Yes, you can get the Thomas-Fermi energy error for many electrons from panel (b), even though no energy is plotted there: use the shaded areas. The model is a point nucleus of charge $Z$ with electrons that don't repel each other, treated nonrelativistically. Teal fills the exact levels; orange fills phase space smoothly.

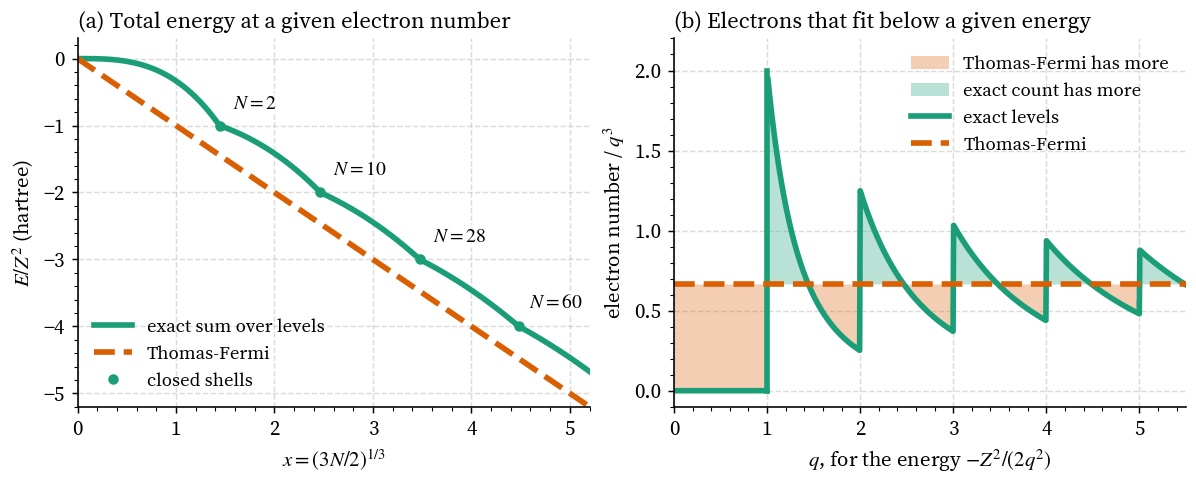

**Why area works.** Add up how far each electron lies below the cutoff energy $\mu=-Z^2/(2q^2)$. Raise the cutoff by $d\mu$, and each of the $N$ electrons already below it adds $d\mu$ to that sum. Since $d\mu = Z^2\,dq/q^3$, the sum grows by $Z^2\,(N/q^3)\,dq$: $Z^2$ times a strip of area under the curve in (b). So orange shading minus teal shading is Thomas-Fermi's excess in this sum, in units of $Z^2$.

To turn that into an energy error, match the electron numbers by adding or removing Thomas-Fermi electrons near the cutoff. They lie so little below it that, for large $N$, the sum hardly changes. With equal numbers, the difference in the sums is the difference in total energy.

**Now estimate it.**

1. Start with the orange block left of $q=1$. It is one unit wide, so its area is simply the height of the dashed line. Read that off.
2. Between $q=1$ and $q=2$ there are 2 electrons, so the area under the teal curve is $\int_1^2 2/q^3\,dq = 0.75$. That beats the dashed line by about 0.083.
3. The next three teeth, done the same way, win back about 0.028, 0.014 and 0.008. Up to $q=5$ that makes 0.133 in total.
4. Subtract this from the block. Further teeth take off less and less, and the remainder tends to $1/2$.

Adding shells at the top doesn't cure the error.

**Check it in (a).** Measure straight down from the $N=60$ dot to the dashed line. This is the energy error at equal electron number, already close to $1/2$.

For hartrees, multiply by $Z^2$: with $Z=60$, the limiting value gives $3600\times\tfrac12 = 1800$ hartree.